# Efficiency at maximum power of a low-dissipation Carnot engine

## 1. Premises and conventions

I consider a system that runs periodically through four strokes: contact with a bath at temperature $T_h$ for a time $t_h$, an adiabatic stroke, contact with a bath at $T_c<T_h$ for a time $t_c$, and a second adiabatic stroke. I call the contact strokes isothermal because the bath temperature is fixed. Heat and work are ensemble averages. Heat is positive when it enters the system, $W$ is the net work delivered per cycle, and the Carnot efficiency is $\eta_C=1-T_c/T_h$.

My premises are these.

1. The adiabatic strokes exchange no heat, conserve the entropy of the system and together take a fixed time $t_a\ge0$.
2. The entropy of the system rises by $\Delta S>0$ on the hot stroke and falls by $\Delta S$ on the cold one, independently of the durations.
3. The isothermal strokes dissipate the energies $A_h/t_h$ and $A_c/t_c$, with positive constants $A_h$ and $A_c$. Dissipated energy means bath temperature times entropy produced. This is the low-dissipation premise.
4. The power is maximised over $t_h$ and $t_c$ with everything else fixed.

The entropy produced on a stroke is the entropy change of the system minus $Q/T$. Premises 2 and 3 therefore give

$$Q_h=T_h\Delta S-\frac{A_h}{t_h},\qquad Q_c=-T_c\Delta S-\frac{A_c}{t_c}.\tag{1}$$

The mean energy returns to its initial value after one cycle, so the first law gives

$$W=Q_h+Q_c=W_0-\frac{A_h}{t_h}-\frac{A_c}{t_c},\qquad W_0=(T_h-T_c)\Delta S.\tag{2}$$

The power is $P=W/(t_h+t_c+t_a)$ and the efficiency is $\eta=W/Q_h$. I first maximise $P$, and then derive $A_h$ and $A_c$ from a Langevin equation.

## 2. The maximum of the power

For any trial power $p>0$, the inequality of the arithmetic and geometric means gives $A_i/t_i+pt_i\ge2\sqrt{pA_i}$ for $i=h,c$, with equality at $t_i=\sqrt{A_i/p}$. With $a=\sqrt{A_h}+\sqrt{A_c}$, equation (2) then implies

$$W-p\,(t_h+t_c+t_a)\le W_0-2a\sqrt p-p\,t_a.\tag{3}$$

The right side decreases monotonically from $W_0$ and has one positive zero, which I call $P^*$. At $p=P^*$, inequality (3) says that $P\le P^*$ for all durations, and that equality is reached. Hence $P^*$ is the global maximum. Solving the quadratic equation for $\sqrt{P^*}$, I get

$$\sqrt{P^*}=\frac{W_0}{a+\sqrt{a^2+W_0t_a}},\qquad t_i^*=\sqrt{\frac{A_i}{P^*}}.\tag{4}$$

At this optimum stroke $i$ dissipates $A_i/t_i^*=\sqrt{A_iP^*}$. The total loss is $a\sqrt{P^*}=fW_0$, and the hot stroke carries the share $\alpha$ of it, where

$$f=\frac{1}{1+\sqrt{1+W_0t_a/a^2}},\qquad \alpha=\frac{\sqrt{A_h}}{a}=\frac{1}{1+\sqrt{A_c/A_h}}.\tag{5}$$

Thus $W=(1-f)W_0$ and $Q_h=T_h\Delta S-\alpha fW_0$. Since $W_0=\eta_CT_h\Delta S$, the efficiency at maximum power is

$$\eta(P^*)=\frac{(1-f)\,\eta_C}{1-\alpha f\eta_C}.\tag{6}$$

I reserve the symbol $\eta^*$ for the case $t_a=0$, in which the isothermal strokes fill the whole period. Then $f=1/2$: half of the reversible work is dissipated, $P^*=W_0^2/(4a^2)$ and $t_i^*=2a\sqrt{A_i}/W_0$. Equation (6) becomes

$$\boxed{\eta^*=\frac{\eta_C}{2-\alpha\eta_C}=\frac{\eta_C}{2-\dfrac{\eta_C}{1+\sqrt{A_c/A_h}}}}\tag{7}$$

The entropy change has cancelled, and the dissipation coefficients enter through their ratio. Expression (7) increases with $\alpha$, which lies between 0 and 1, so

$$\frac{\eta_C}{2}\le\eta^*\le\frac{\eta_C}{2-\eta_C}.\tag{8}$$

The lower bound is approached as $A_c/A_h\to\infty$ and the upper bound as $A_c/A_h\to0$. The work is $W_0/2$ in both limits. They differ because a loss on the hot stroke reduces the heat drawn from the hot bath, whereas a loss on the cold stroke leaves that heat unchanged.

## 3. Heat and entropy in a noisy resonator

My working system is a classical series loop of an inductance $L$, a controlled capacitance $C(t)$ and a resistance $R$ at temperature $T$. An ideal switch, which costs no work, inserts the hot resistor, the cold resistor or a lossless short. The charge $q$ and the flux $\Phi$ obey

$$\dot q=\frac{\Phi}{L},\qquad \dot\Phi=-\frac qC-\frac RL\Phi+\xi,\qquad \langle\xi(t)\xi(t')\rangle=2Rk_BT\,\delta(t-t'),\tag{9}$$

where $\xi$ is the Gaussian Johnson–Nyquist voltage with zero mean. The equations are linear, so a centred Gaussian distribution stays centred and Gaussian. I describe it by $x=\langle q^2\rangle$, $y=\langle q\Phi\rangle$ and $z=\langle\Phi^2\rangle$. Itô's rule gives

$$\dot x=\frac{2y}{L},\qquad \dot y=\frac zL-\frac xC-\frac RLy,\qquad \dot z=-\frac{2y}{C}-\frac{2R}{L}z+2Rk_BT.\tag{10}$$

At fixed $C$ the stationary solution is the Gibbs state $x=k_BTC$, $y=0$, $z=Lk_BT$.

The mean energy is $E=x/(2C)+z/(2L)$. The part of $\dot E$ due to the change of $C$, namely $-x\dot C/(2C^2)$, is the rate of work done on the circuit. The remainder is the heat current, which by (10) is

$$\dot Q=\frac{\dot x}{2C}+\frac{\dot z}{2L}=\frac RL\left(k_BT-\frac zL\right).$$

The Gibbs–Shannon entropy of the Gaussian is $S=\tfrac12k_B\ln D+\text{const}$, with $D=xz-y^2$. When I differentiate $D$ using (10), the terms containing $C$ cancel and leave

$$\dot D=-\frac{2R}{L}D+2Rk_BTx.$$

I now define the charge spread $\sigma=\sqrt x$ and an internal temperature $\theta$ by $k_B\theta=D/(Lx)$. In a Gibbs state $\theta=T$. The first of equations (10) gives $y=L\sigma\dot\sigma$, and therefore $z/L=k_B\theta+L\dot\sigma^2$. In these variables

$$\dot S=\frac{k_BR}{L}\,\frac{T-\theta}{\theta},\qquad \dot Q=\frac{k_BR}{L}(T-\theta)-R\dot\sigma^2=\theta\dot S-R\dot\sigma^2.\tag{11}$$

The first relation says that $T-\theta=L\theta\dot S/(k_BR)$. Inserting this into the second gives the dissipation rate at any driving speed:

$$T\dot S-\dot Q=R\dot\sigma^2+\frac{L\theta}{k_BR}\,\dot S^2.\tag{12}$$

Both terms are non-negative, so the circuit obeys the second law.

## 4. The dissipation coefficient of a slow stroke

I let a stroke of duration $t_i$ follow a fixed smooth shape $C(s)$, with $s=t/t_i$ running from 0 to 1 and with the slope $C'(s)$ vanishing at both ends. The stroke starts from the Gibbs state.

For the vector $v=(x,y,z)$, equations (10) have the form $\dot v=M(v-v_{\rm eq})$, where $v_{\rm eq}$ is the Gibbs state at the current $C$. The eigenvalues of $M$ are $2\lambda_1$, $\lambda_1+\lambda_2$ and $2\lambda_2$, where $\lambda_{1,2}$ solve $L\lambda^2+R\lambda+1/C=0$. Their real parts are negative, so transients decay and I can expand in $1/t_i$:

$$v=v_{\rm eq}+M^{-1}\dot v_{\rm eq}+O(t_i^{-2}).$$

Here $\dot v_{\rm eq}=(k_BT\dot C,0,0)$. The first of equations (10) fixes the lag $\delta y=Lk_BT\dot C/2$. The third then gives $\delta z=-L\,\delta y/(RC)$, and the second gives

$$\frac{\delta x}{k_BTC}=-\frac{\tau(C)}{2}\,\frac{\dot C}{C},\qquad \tau(C)=\frac LR+RC.\tag{13}$$

All three lags are proportional to $\dot C$ and vanish at the ends. The stroke therefore ends in a Gibbs state up to $O(t_i^{-2})$, which establishes premise 2 through first order.

In (12) both terms are already quadratic in rates, so at leading order I may insert the Gibbs values $\sigma^2=k_BTC$, $\theta=T$ and $\dot S=k_B\dot C/(2C)$. This gives

$$T\dot S-\dot Q=\frac{k_BT}{4}\,\tau(C)\left(\frac{\dot C}{C}\right)^2.\tag{14}$$

Integrating over the stroke, I find the dissipated energy $A/t_i+O(t_i^{-2})$, with

$$A=\frac{k_BT}{4}\int_0^1\tau(C)\left(\frac{C'}{C}\right)^2ds.$$

This is premise 3. Keeping this first-order term and dropping the higher ones defines the low-dissipation model of the resonator.

By (4), the power grows when either coefficient is reduced, so I minimise $A$ between given end values $C_a$ and $C_b$. The Cauchy–Schwarz inequality gives

$$A\ge\frac{k_BT}{4}\left(\int_{C_a}^{C_b}\sqrt{\tau(C)}\,\frac{dC}{C}\right)^2,\tag{15}$$

with equality for a monotonic shape on which the rate (14) is constant. Rounding the ends of that shape over a shrinking interval of $s$ restores the vanishing end slopes and approaches the bound. The bound is thus the infimum of $A$, and I adopt it as the coefficient.

To evaluate it I substitute $u=\sqrt{1+R^2C/L}$. Then $\sqrt\tau=u\sqrt{L/R}$ and $dC/C=2u\,du/(u^2-1)$, so

$$A=\frac{k_BTL}{4R}\,\bigl[G(u_b)-G(u_a)\bigr]^2,\qquad G(u)=2u+\ln\frac{u-1}{u+1}.\tag{16}$$

## 5. Closing the cycle

The adiabatic strokes must carry a Gibbs state at one bath temperature into a Gibbs state at the other. Starting from $(T,C)$, I insert the short, change the capacitance suddenly to $C_m$ and wait a quarter period, $\tfrac{\pi}{2}\sqrt{LC_m}$. The sudden change leaves $q$ and $\Phi$ unchanged. The free oscillation then maps $(q,\Phi)$ to $(\Phi/Z,-Zq)$, with $Z=\sqrt{L/C_m}$. The moments become

$$x=k_BTC_m,\qquad y=0,\qquad z=Lk_BT\,\frac{C}{C_m}.$$

A second sudden change, to $\tilde C=C_m^2/C$, makes this the Gibbs state at $\tilde T=TC/C_m$. No heat has flowed and $D$ is unchanged, so premise 1 holds.

Let $r=T_h/T_c$, and let the hot stroke raise the capacitance from $C_1$ to $C_2$. The first adiabatic stroke uses $C_m=rC_2$ and ends at $C_3=r^2C_2$. The cold stroke lowers the capacitance to $C_4=r^2C_1$. The second adiabatic stroke uses $C_m=rC_1$ and returns to $C_1$ at $T_h$. Since $D=LC(k_BT)^2$ in a Gibbs state,

$$\Delta S=\frac{k_B}{2}\ln\frac{C_2}{C_1},\qquad t_a=\frac{\pi}{2}\sqrt{rL}\,\bigl(\sqrt{C_1}+\sqrt{C_2}\bigr).\tag{17}$$

I now take equal resistances for the two baths. The cold integral in (15) is then the hot one with $\tau(C)$ replaced by $\tau(r^2C)$. Because $\tau(C)<\tau(r^2C)<r^2\tau(C)$, it follows that

$$\frac{T_c}{T_h}<\frac{A_c}{A_h}<\frac{T_h}{T_c}.\tag{18}$$

The upper end is the limit of strong damping, $R^2C/L\to\infty$. The lower end is the limit of weak damping, $R^2C/L\to0$, in which $A=(k_BTL/4R)\ln^2(C_2/C_1)$. In that limit $\alpha\eta_C=1-\sqrt{T_c/T_h}$, and for $t_a=0$ equations (7) and (4) give

$$\eta^*=1-\sqrt{\frac{T_c}{T_h}},\qquad P^*=\frac{k_BR}{4L}\bigl(\sqrt{T_h}-\sqrt{T_c}\bigr)^2.\tag{19}$$

This efficiency is the Curzon–Ahlborn value. By (18) and (7), it is an upper bound on $\eta^*$ for this cycle with equal resistances.

The expansion of Section 4 presumes a small relative lag $\epsilon=\tau|\dot C|/(2C)$, and I can evaluate that lag at the optimum. The constant rate (14) equals $A_i/t_i^{*2}=P^*$, so

$$\epsilon=\sqrt{\frac{P^*\tau(C)}{k_BT}}.\tag{20}$$

With the power (19), this is $(1-r^{-1/2})/2$ on the hot stroke and $(r^{1/2}-1)/2$ on the cold one. A small lag at maximum power therefore requires $r$ close to 1.

Equations (11) let me check (19) without that requirement. On a slow stroke the ratio of the first term of (12) to the second is $R^2C/L$, so I represent weak damping by omitting $R\dot\sigma^2$. Then $\dot Q=\theta\dot S=(k_BR/L)(T-\theta)$, which describes a reversible body at temperature $\theta$ behind a linear heat conductance. With $\theta$ constant on each contact stroke and $t_a=0$, these are the conditions of the Curzon–Ahlborn theorem. It gives the efficiency in (19) with no expansion in the lag.

## 6. The breathing harmonic trap

A loop with no inductor obeys $R\dot q=-q/C+\xi$. This is the Langevin equation of an overdamped particle with position $q$ and mobility $1/R$ in a harmonic trap of stiffness $1/C(t)$. Its variance obeys $R\dot x=-2x/C+2k_BT$, which I solve for the stiffness that produces a prescribed spread $\sigma(t)$:

$$\frac1C=\frac{k_BT-R\sigma\dot\sigma}{\sigma^2}.$$

I require $R\sigma\dot\sigma<k_BT$, so that $C$ stays positive. The entropy is now $S=k_B\ln\sigma+\text{const}$, and the heat current is

$$\dot Q=\frac{\dot x}{2C}=\frac{\sigma\dot\sigma}{C}=T\dot S-R\dot\sigma^2.$$

By the Cauchy–Schwarz inequality, $\int R\dot\sigma^2dt$ between the spreads $\sigma_1$ and $\sigma_2$ is smallest when $\sigma$ is linear in time. Its value is then $A/t_i$ with

$$A=R\,(\sigma_2-\sigma_1)^2,\tag{21}$$

and no expansion in $1/t_i$ is needed.

For the adiabatic strokes I exchange the bath and change the stiffness instantaneously. The distribution of $q$ is unchanged, so no heat flows, the entropy is conserved and $t_a=0$. Both isothermal strokes then connect the same two spreads, and (21) gives $A_c/A_h=R_c/R_h$ for resistances $R_h$ and $R_c$. Equal mobilities mean $\alpha=1/2$, and (7) becomes

$$\eta^*=\frac{2\eta_C}{4-\eta_C}.\tag{22}$$

The ratio $A_c/A_h=1$ differs from the strong-damping end of (18) because the adiabatic strokes differ. Those of the trap conserve $\sigma^2$. Those of the resonator conserve $T\sqrt C$, so that $\sigma^2=k_BTC$ is larger by the factor $r$ on the cold side.

## 7. Numerical illustration

I switch the resonator between resistors at $T_c$ = 77 K and $T_h$ = 300 K. The circuit is a model with assumed parameters: $L$ = 1000 nH, $R$ = 20 Ω for both resistors, $C_1$ = 1 pF and $C_2$ = 4 pF.

The Carnot efficiency is 0.7433, so (8) confines $\eta^*$ between 0.3717 and 0.5915. The cold stroke runs from $C_3$ = 60.7 pF to $C_4$ = 15.2 pF. The damping parameter $R^2C/L$ is largest at $C_3$, where it equals 0.0243.

Equation (17) gives $\Delta S/k_B$ = 0.693 and $t_a$ = 9.30 ns, and the reversible work is $W_0$ = 13.3 meV. Equation (16) gives $A_h$ = 622 meV ns and $A_c$ = 161 meV ns. Their ratio is $A_c/A_h$ = 0.260, so $\alpha$ = 0.662. I evaluate (4), (1) and (2) once with $t_a$ set to zero and once with the adiabatic time counted.

| Quantity | $t_a=0$ | $t_a$ from (17) |
|---|---|---|
| $t_h^*$ (ns) | 141 | 144 |
| $t_c^*$ (ns) | 71.8 | 73.4 |
| $Q_h$ (meV) | 13.5 | 13.6 |
| $W$ (meV) | 6.66 | 6.80 |
| $P^*$ (W) | 5.02 × 10⁻¹⁵ | 4.81 × 10⁻¹⁵ |
| $W/Q_h$ | 0.4930 | 0.5000 |

The last row agrees with (7) and (6), respectively. For $t_a=0$, the lag (20) reaches 0.25 on the hot stroke and 0.49 on the cold one. The entries are therefore results of the low-dissipation model as defined by the truncation in Section 4.

Between the same baths, the trap with equal mobilities gives 0.4565 by (22). The model resonator places more than half of its loss on the hot stroke and so reaches the higher value $\eta^*$ = 0.4930, just below its weak-damping limit (19) of 0.4934.

The plot below shows $\eta^*$ against $\eta_C$ for $t_a=0$: the weak-damping limit (19) and the trap result (22) lie between the two bounds (8), and a point marks the model resonator at $\eta_C$ = 0.7433. All four curves leave the origin with slope 1/2, so the division of the loss between the strokes matters little when the bath temperatures are close. As $\eta_C\to1$, the weak-damping curve rises to 1 together with the upper bound, whereas the trap reaches only 2/3 and the lower bound 1/2.

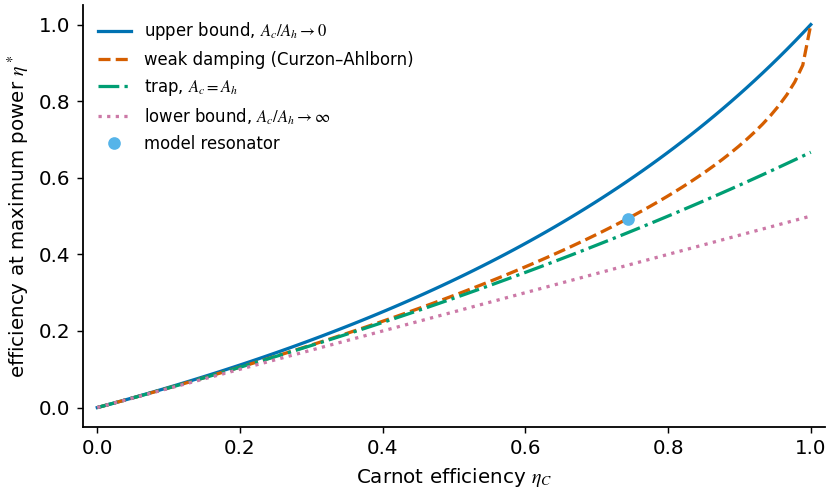

